\section{Band-filling error of a shallow donor in a supercell}

A supercell of volume $W$ that contains one donor represents, through its periodic repetition, a crystal with donor density $1/W$. If each donor gives its electron to the conduction band, the Pauli principle prevents these electrons from all occupying the band minimum, and the energy per donor exceeds that of the dilute limit. This excess is the band-filling error. For one electron per cell in a spin-degenerate parabolic band of effective mass $m^*$ it is
\begin{equation}
\Delta E(W)=\frac{3}{5}\,\frac{\hbar^2}{2m^*}\left(\frac{3\pi^2}{W}\right)^{2/3}.
\label{eq:result}
\end{equation}
We derive this result first by counting Bloch states in reciprocal space, and then from a real-space propagator and a Legendre transform.

\subsection{Model and conventions}

The model rests on five premises.
\begin{enumerate}
\item Each supercell is neutral and holds one donor, which supplies one electron to the conduction band.
\item The band is rigid. The potential of the ionised donors and the interaction among the supplied electrons are left out, so that the electrons occupy the levels of the host and there is no bound donor level. The energy of the ionised donor depends neither on $W$ nor on the occupation of the band.
\item The band has a single minimum, at energy $E_c$, and is isotropic and parabolic. With energy and wave vector $\mathbf q$ measured from the minimum,
\begin{equation}
\varepsilon(\mathbf q)=Dq^2,\qquad D=\frac{\hbar^2}{2m^*}.
\label{eq:band}
\end{equation}
\item Each orbital level takes two electrons, and the two spin directions are equally occupied.
\item The electrons are in their ground state, and the periodic array of cells is infinite.
\end{enumerate}
By the first two premises, the energy of the doped cell minus that of the host cell of the same size is
\begin{equation}
E_D(W)=E_{\mathrm{ion}}+E_c+\Delta E(W),
\label{eq:ED}
\end{equation}
where $E_{\mathrm{ion}}$ belongs to the ionised donor and $\Delta E$ is the band energy per cell, measured from $E_c$.

To define the infinite array, let $\mathbf A_1,\mathbf A_2,\mathbf A_3$ be the lattice vectors of the supercell, and impose periodic boundary conditions on a block of $s$ cells along each of them. The block contains $M=s^3$ cells and $M$ electrons and has volume $V=MW$. Let $\varepsilon_j\ge0$ be its orbital levels and $f_j$, with $0\le f_j\le1$, their occupations per spin. Then
\begin{equation}
\Delta E_M=\min_{\{f_j\}}\frac{2}{M}\sum_j f_j\varepsilon_j
\quad\text{subject to}\quad
\frac{2}{M}\sum_j f_j=1,
\label{eq:def}
\end{equation}
and $\Delta E$ is the limit of $\Delta E_M$ as $M\to\infty$ at fixed $W$. The dilute limit is the further limit $W\to\infty$. Both derivations start from Eq.~\eqref{eq:def}.

\subsection{First derivation: counting Bloch states}

Define the reciprocal vectors of the supercell by $\mathbf A_i\cdot\mathbf B_l=2\pi\delta_{il}$. Its Brillouin zone has volume $(2\pi)^3/W$, and the boundary conditions allow $M$ wave vectors $\mathbf k$ in this zone, on a uniform mesh that contains the zone centre $\Gamma$. The host band appears as a set of folded branches $D|\mathbf k+\mathbf G|^2$, one for each reciprocal lattice vector $\mathbf G$ of the supercell. Every pair $(\mathbf k,\mathbf G)$ corresponds to one point of the lattice
\begin{equation}
\mathbf q=\mathbf k+\mathbf G=\frac{n_1\mathbf B_1+n_2\mathbf B_2+n_3\mathbf B_3}{s},
\qquad n_i\in\mathbb Z,
\label{eq:mesh}
\end{equation}
and every point of this lattice to one pair. A sum over mesh points and branches is therefore a single sum over $\mathbf q$, in which each point stands for a volume $(2\pi)^3/(MW)$.

The occupations follow from an exchange argument. Suppose that a level with $f_j<1$ lies below a level with $f_l>0$. Moving a small occupation $\delta$ from $l$ to $j$ preserves the electron number and changes the energy per cell by $2\delta(\varepsilon_j-\varepsilon_l)/M<0$. At the minimum no such pair exists, so the levels are filled in ascending order. Since $\varepsilon$ increases with $q$, the occupied states fill a sphere, whose radius we call $k_F$.

As $M\to\infty$ the mesh becomes dense. The summands are bounded, vanish outside the sphere and are continuous except on its surface, so the sums converge to integrals according to
\begin{equation}
\frac{2}{M}\sum_{\mathbf q}\;\longrightarrow\;\frac{2W}{(2\pi)^3}\int d^3q .
\label{eq:riemann}
\end{equation}
The condition of one electron per cell becomes
\begin{equation}
1=\frac{2W}{(2\pi)^3}\int_0^{k_F}4\pi q^2\,dq=\frac{Wk_F^3}{3\pi^2},
\qquad
k_F=\left(\frac{3\pi^2}{W}\right)^{1/3}.
\label{eq:kF}
\end{equation}
The sphere has volume $4\pi^3/W$, half that of the supercell zone. It need not lie inside that zone: any part that crosses a zone face belongs to a higher folded branch, and Eq.~\eqref{eq:mesh} has already counted it.

The highest occupied level lies above the band minimum by
\begin{equation}
\varepsilon_F=Dk_F^2=\frac{\hbar^2}{2m^*}\left(\frac{3\pi^2}{W}\right)^{2/3}.
\label{eq:eF}
\end{equation}
The band energy per cell is
\begin{equation}
\Delta E=\frac{2W}{(2\pi)^3}\int_0^{k_F}Dq^2\,4\pi q^2\,dq
=\frac{WDk_F^5}{5\pi^2}
=\frac35\,Dk_F^2,
\label{eq:first}
\end{equation}
where the last step uses $Wk_F^3=3\pi^2$. Inserting Eq.~\eqref{eq:eF} gives Eq.~\eqref{eq:result}. The energy vanishes as $W\to\infty$, so the dilute limit of the model has the electron at $E_c$, and $\Delta E$ is the whole excess above that limit.

\subsection{Second derivation: propagator and Legendre transform}

This route uses no wave vectors. It bounds the energy with the help of a chemical potential $\mu$, and obtains the function that enters the bound from a diffusion equation in real space.

\paragraph{The energy as a maximum.}
Let $n=1/W$ be the electron density, and define
\begin{equation}
P_M(\mu)=\frac{2}{V}\sum_j\max(\mu-\varepsilon_j,\,0),
\label{eq:P}
\end{equation}
which is minus the grand potential per volume at zero temperature. For $0\le f_j\le1$, each product $f_j(\varepsilon_j-\mu)$ is at least $-\max(\mu-\varepsilon_j,0)$. Any occupations that give the density $n$ therefore satisfy, for every $\mu$,
\begin{equation}
\frac{2}{V}\sum_j f_j\varepsilon_j
=\mu n+\frac{2}{V}\sum_j f_j(\varepsilon_j-\mu)
\ge\mu n-P_M(\mu).
\label{eq:bound}
\end{equation}
Equality holds if $f_j=1$ below $\mu$ and $f_j=0$ above it. Such a choice is compatible with the density $n$ when $\mu$ is the lowest level at which the cumulative number of states, spin included, reaches $M$, with the occupation of that level adjusted to give $M$ electrons. The bound is thus attained, and multiplication by $W$ gives
\begin{equation}
\Delta E_M=\max_\mu\,\bigl[\mu-WP_M(\mu)\bigr].
\label{eq:legendre}
\end{equation}

\paragraph{Reduction to a trace.}
For a parameter $\tau>0$ with the dimension of inverse energy,
\begin{equation}
\int_{\varepsilon_j}^\infty(\mu-\varepsilon_j)\,e^{-\tau\mu}\,d\mu=\frac{e^{-\tau\varepsilon_j}}{\tau^2}.
\end{equation}
The terms of Eq.~\eqref{eq:P} are non-negative and may be integrated one by one, so
\begin{equation}
\int_0^\infty P_M(\mu)\,e^{-\tau\mu}\,d\mu=\frac{z_M(\tau)}{\tau^2},
\qquad
z_M(\tau)=\frac{2}{V}\,\mathrm{Tr}\,e^{-\tau\hat h}.
\label{eq:laplace}
\end{equation}
Here $\hat h=-D\nabla^2$ is the effective-mass Hamiltonian, the real-space form of premise 3, and the trace runs over orbital states. It can be taken in the position representation, without finding any eigenvalue.

\paragraph{The propagator.}
The kernel $K(\mathbf r,\mathbf r';\tau)=\langle\mathbf r|e^{-\tau\hat h}|\mathbf r'\rangle$ obeys
\begin{equation}
\frac{\partial K}{\partial\tau}=D\nabla^2K,
\qquad
K\to\delta(\mathbf r-\mathbf r')\quad\text{as }\tau\to0 .
\label{eq:diffusion}
\end{equation}
In one dimension, direct differentiation of the Gaussian
\begin{equation}
\phi(x,\tau)=\frac{e^{-x^2/4D\tau}}{\sqrt{4\pi D\tau}}
\quad\text{gives}\quad
\frac{\partial\phi}{\partial\tau}
=\left(\frac{x^2}{4D\tau^2}-\frac{1}{2\tau}\right)\phi
=D\frac{\partial^2\phi}{\partial x^2}.
\label{eq:gauss}
\end{equation}
Its integral over $x$ is 1 and its variance is $2D\tau$, so it tends to $\delta(x)$ as $\tau\to0$. The product of three such factors solves Eq.~\eqref{eq:diffusion} in unbounded space. The solution on the periodic block is the sum of that product over all translations $\mathbf R=s(l_1\mathbf A_1+l_2\mathbf A_2+l_3\mathbf A_3)$ with integer $l_i$. At $\mathbf r=\mathbf r'$ this sum does not depend on position. Integration over the block then supplies a factor $V$, and
\begin{equation}
z_M(\tau)=\frac{2}{(4\pi D\tau)^{3/2}}\sum_{\mathbf R}e^{-R^2/4D\tau}.
\label{eq:images}
\end{equation}
The sum converges for $s=1$, and each term with $\mathbf R\ne0$ decreases to zero as $s$ grows. By dominated convergence,
\begin{equation}
z(\tau)=\lim_{M\to\infty}z_M(\tau)=\frac{2}{(4\pi D\tau)^{3/2}}.
\label{eq:z}
\end{equation}

\paragraph{Inversion.}
The right side of Eq.~\eqref{eq:laplace} is now proportional to $\tau^{-7/2}$. Euler's integral gives
\begin{equation}
\int_0^\infty\mu^{5/2}e^{-\tau\mu}\,d\mu=\frac{15\sqrt\pi}{8}\,\tau^{-7/2},
\end{equation}
so the function with the transform $z(\tau)/\tau^2$ is
\begin{equation}
P(\mu)=\frac{2}{(4\pi D)^{3/2}}\,\frac{8\,\mu^{5/2}}{15\sqrt\pi}
=\frac{2\,\mu^{5/2}}{15\pi^2D^{3/2}}
\qquad(\mu\ge0).
\label{eq:Pinf}
\end{equation}
The functions $P_M$ are non-negative and non-decreasing, their transforms converge for every $\tau>0$, and $P$ is continuous. The continuity theorem for Laplace transforms then gives $P_M\to P$ at each $\mu$. The $P_M$ are also convex, so the convergence is uniform on bounded intervals. Since $\mu-WP(\mu)$ has a single maximum, the maxima of the concave functions in Eq.~\eqref{eq:legendre} converge to it.

\paragraph{The maximum.}
The derivative of $\mu-WP(\mu)$ vanishes at the value $\mu_0$ for which
\begin{equation}
\frac{W\mu_0^{3/2}}{3\pi^2D^{3/2}}=1,
\qquad
\mu_0=D\left(\frac{3\pi^2}{W}\right)^{2/3}.
\label{eq:mu}
\end{equation}
Because $P$ is proportional to $\mu^{5/2}$, we have $P=\tfrac25\mu P'$, and $WP'(\mu_0)=1$ gives $WP(\mu_0)=\tfrac25\mu_0$. Hence
\begin{equation}
\Delta E=\mu_0-\frac25\,\mu_0
=\frac35\,\frac{\hbar^2}{2m^*}\left(\frac{3\pi^2}{W}\right)^{2/3},
\label{eq:second}
\end{equation}
which is Eq.~\eqref{eq:result} again. Comparison with Eq.~\eqref{eq:eF} identifies the maximising chemical potential $\mu_0$ with $\varepsilon_F$.

\subsection{Dependence on cell size: hydrogen in ZnO}

Equation~\eqref{eq:result} contains the volume of the cell and not its shape. With the cell length defined as $L=W^{1/3}$,
\begin{equation}
\Delta E=\frac{C}{L^2},\qquad C=\frac35\,(3\pi^2)^{2/3}\,\frac{\hbar^2}{2m^*}.
\label{eq:scaling}
\end{equation}
The error falls as the inverse square of the cell length, or as $N^{-2/3}$ with the number $N$ of host atoms. Dividing it by four takes eight times as many atoms.

By Eq.~\eqref{eq:ED}, the formation energy of the neutral donor, which is $E_D$ minus the chemical potentials of the atoms added plus those of any host atoms removed, is too high by $\Delta E$. The charge transition level $(+/0)$ is the energy $E_r$ of an electron reservoir at which the ionised state, of energy $E_{\mathrm{ion}}+E_r$, is degenerate with the neutral one. It therefore appears at $E_c+\Delta E$ instead of at its dilute value $E_c$. The quantity to subtract from both is the mean energy $\tfrac35\varepsilon_F$ of the electrons; subtracting the energy $\varepsilon_F$ of the highest occupied level would overcorrect by $\tfrac25\varepsilon_F$.

Take one neutral interstitial H atom in a wurtzite ZnO cell of 72 host atoms, formed by $3\times3\times2$ primitive cells of four atoms each. We assume that hydrogen is a shallow donor in the sense of premises 1 and 2 and that the band obeys premise 3; the energies below are those of this model. The compiled room-temperature lattice constants are $a=3.25$~\AA{} and $c=5.207$~\AA{} (arXiv:1206.3780), and the compiled low-temperature electron mass is $m^*=0.24\,m_e$ (Karazhanov 2005). The primitive cell has volume $\tfrac{\sqrt3}{2}a^2c=47.6$~\AA$^3$, so that $W=0.857$~nm$^3$. Equations~\eqref{eq:kF}, \eqref{eq:eF} and \eqref{eq:result} give
\begin{equation}
k_F=0.326\ \text{\AA}^{-1},\qquad
\varepsilon_F=1.68\ \text{eV},\qquad
\Delta E=1.01\ \text{eV}.
\label{eq:numbers}
\end{equation}
The faces of the hexagonal supercell zone lie at the distances
\begin{equation}
k_z=\frac{\pi}{2c}=0.302\ \text{\AA}^{-1},\qquad
k_\perp=\frac{2\pi}{3\sqrt3\,a}=0.372\ \text{\AA}^{-1}
\label{eq:faces}
\end{equation}
from its centre, along the $c$ axis and in the basal plane respectively. Since $k_z<k_F<k_\perp$, the occupied sphere crosses only the two faces normal to the $c$ axis, and the electrons in the caps beyond them occupy a higher folded branch.

The coefficient in Eq.~\eqref{eq:scaling} is $C=91.2$~eV\,\AA$^2$, which gives the following values for a series of cells.
\begin{center}
\begin{tabular}{ccccc}
\hline
Repetition & $N$ & $L$ (\AA) & $\varepsilon_F$ (eV) & $\Delta E$ (eV)\\
\hline
$3\times3\times2$ & 72 & 9.50 & 1.68 & 1.01\\
$4\times4\times3$ & 192 & 13.2 & 0.875 & 0.525\\
$6\times6\times4$ & 576 & 19.0 & 0.421 & 0.253\\
$9\times9\times6$ & 1944 & 28.5 & 0.187 & 0.112\\
\hline
\end{tabular}
\end{center}
To bring the error below 0.1~eV by size alone, $L$ must exceed 30.2~\AA, which corresponds to 32.1 times the volume of the first cell. Even the last cell of the table falls short of this length.

The power law also fixes how to extrapolate. Write $E_D$ as a function of $L$, with dilute value $E_D^\infty=E_{\mathrm{ion}}+E_c$. Two cells of lengths $L$ and $2L$ give
\begin{equation}
E_D^\infty=\frac{4E_D(2L)-E_D(L)}{3}.
\label{eq:extrap}
\end{equation}
A straight line in $1/L$ through the same two points has instead the intercept $2E_D(2L)-E_D(L)=E_D^\infty-\tfrac12\Delta E(L)$. For the first and third cells of the table it falls below the dilute value by 0.505~eV.

\subsection{What each route assumes}

Both routes take Eqs.~\eqref{eq:ED} and \eqref{eq:def} as given: independent electrons in a rigid band, one per cell, at zero temperature. Their agreement confirms the evaluation of $\Delta E$ under these premises and is no test of the premises themselves. The routes differ in how they use the form of the band and the limit of an infinite array.

\paragraph{The counting route.}
The first derivation assumes that the states can be labelled by a wave vector, that their energy increases with $q$ and is independent of direction, and that the mesh is dense enough for Eq.~\eqref{eq:riemann}.

On a finite mesh the error is $\Delta E_M$, which has to be summed level by level. With the $\Gamma$ point alone, $M=1$, the electron occupies $\mathbf q=0$ and $\Delta E_1=0$ for every $W$. For the ZnO cell with $s=2$, and with $\mathbf B_1$ and $\mathbf B_2$ at an angle $\pi/3$, Eq.~\eqref{eq:mesh} gives the levels
\begin{equation}
\varepsilon=\varepsilon_\perp\,(n_1^2+n_1n_2+n_2^2)+\varepsilon_z\,n_3^2,
\end{equation}
where $\varepsilon_z=Dk_z^2=1.44$~eV and $\varepsilon_\perp=Dk_\perp^2=2.20$~eV. Since $\varepsilon_z<\varepsilon_\perp<4\varepsilon_z$, the lowest orbitals are one at zero, two at $\varepsilon_z$ and six at $\varepsilon_\perp$. Of the eight electrons, two go to zero energy, four to $\varepsilon_z$ and two to $\varepsilon_\perp$, so that
\begin{equation}
\Delta E_8=\tfrac12\varepsilon_z+\tfrac14\varepsilon_\perp=1.27\ \text{eV}.
\end{equation}
This exceeds the value in Eq.~\eqref{eq:numbers}, whereas $\Delta E_1$ lies below it. A finite mesh can thus err in either direction, and the correction for an energy obtained on a given mesh is the $\Delta E_M$ of that mesh.

The parabola does not enter the count that fixes $k_F$. For any isotropic band that increases with $q$, Eq.~\eqref{eq:kF} stands and Eq.~\eqref{eq:first} becomes
\begin{equation}
\Delta E=\frac{3}{k_F^3}\int_0^{k_F}\varepsilon(q)\,q^2\,dq .
\label{eq:general}
\end{equation}
As an example, assume the nonparabolic dispersion $\varepsilon(1+\varepsilon/E_g)=Dq^2$, whose non-negative root is $\varepsilon=\tfrac12E_g\bigl(\sqrt{1+4Dq^2/E_g}-1\bigr)$. Keep the notation $\varepsilon_F=Dk_F^2$ and put $u=2\sqrt{\varepsilon_F/E_g}$. The substitution $t=uq/k_F$ reduces Eq.~\eqref{eq:general} to the integral of $t^2\sqrt{1+t^2}$ from 0 to $u$, with the result
\begin{equation}
\Delta E_{\mathrm{np}}=\frac{E_g}{2}\left[\frac{3\bigl(u(1+2u^2)\sqrt{1+u^2}-\operatorname{arsinh}u\bigr)}{8u^3}-1\right].
\label{eq:np}
\end{equation}
With $E_g$ set equal to the compiled band gap of ZnO, 3.44~eV (Miglio 2020), this model gives 0.797~eV for the cell of 72 host atoms, which is 21\,\% below the parabolic value. The dispersion relation can be written $Dq^2-\varepsilon=\varepsilon^2/E_g$, and its right side lies between 0 and $(Dq^2)^2/E_g$. Averaging over the sphere gives
\begin{equation}
0\le\Delta E-\Delta E_{\mathrm{np}}\le\frac37\,\frac{\varepsilon_F^2}{E_g},
\end{equation}
with $\Delta E$ the parabolic value. The upper bound falls as $L^{-4}$, so Eq.~\eqref{eq:scaling} remains the leading term for large cells in this band too.

The approach of Eq.~\eqref{eq:np} to the inverse-square law of Eq.~\eqref{eq:scaling} is shown in the figure, which plots both errors against $L$ on logarithmic axes for ZnO, with $m^*=0.24\,m_e$ and $E_g=3.44$~eV held fixed. The parabolic result is a straight line of slope $-2$ that passes through the four cells of the table and reaches the target of 0.1~eV at $L=30.2$~\AA. The nonparabolic curve lies clearly below it for small cells but closes in on it as $L$ grows, so it reaches the same target at only a slightly smaller length.

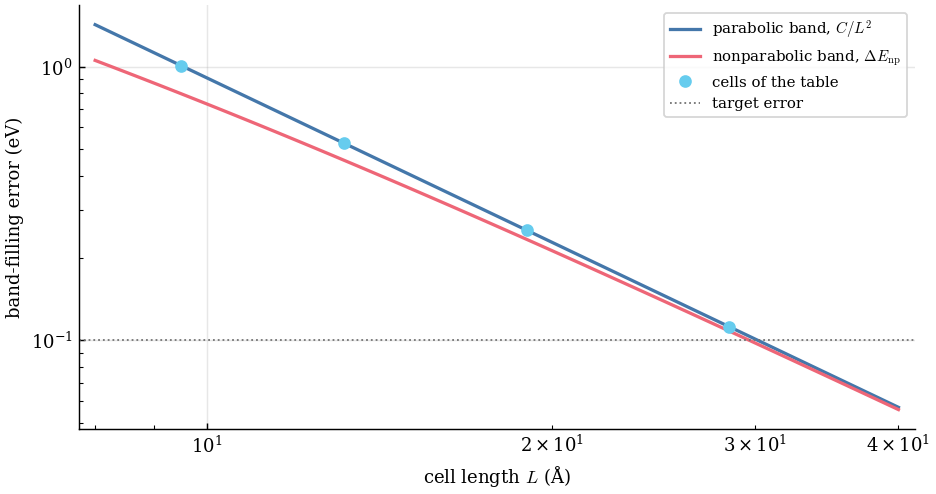

\paragraph{The propagator route.}
The second derivation assumes that the Hamiltonian is a second-order differential operator with constant coefficients, for this is what makes the kernel Gaussian. It uses the parabola at all energies, because the trace in Eq.~\eqref{eq:laplace} contains every level. Levels above $\mu$ do not contribute to Eq.~\eqref{eq:P}, however, so the result carries over to any band that has the same levels as the parabola up to an energy above $\varepsilon_F$. In place of a dense mesh, this route assumes a block large enough for the terms with $\mathbf R\ne0$ to drop out of Eq.~\eqref{eq:images}. Those terms carry the whole dependence on $M$ that the first route finds in the discreteness of the mesh.

The route makes no assumption about the shape of the occupied region in reciprocal space. For a parabolic band with principal masses $m_1,m_2,m_3$, each Gaussian factor has its own coefficient $D_i=\hbar^2/2m_i$, and $D^{3/2}$ in Eq.~\eqref{eq:z} is replaced by $(D_1D_2D_3)^{1/2}$. This amounts to replacing $m^*$ by $m_d=(m_1m_2m_3)^{1/3}$. The degeneracy enters as the prefactor of the trace, so $g$ equally occupied spin and valley components replace the factor 2 in Eqs.~\eqref{eq:z} and \eqref{eq:Pinf} by $g$. With $\nu$ electrons per cell, the function to maximise is $\nu\mu-WP(\mu)$. The steps from Eq.~\eqref{eq:mu} to Eq.~\eqref{eq:second} then give the energy per cell
\begin{equation}
\Delta E=\frac35\,\nu\,\frac{\hbar^2}{2m_d}\left(\frac{6\pi^2\nu}{gW}\right)^{2/3}.
\label{eq:gnu}
\end{equation}
Equation~\eqref{eq:result} is the case $\nu=1$, $g=2$, $m_d=m^*$. If premise 4 is replaced by the constraint that all donor electrons have the same spin, then $g=1$ and the error grows by the factor $2^{2/3}$, to 1.60~eV for the ZnO cell of 72 host atoms. A double donor in the spin-degenerate band has $\nu=2$ and an error per cell $2^{5/3}$ times that of the single donor. In each of these cases the coefficient changes and the dependence on cell length remains $L^{-2}$.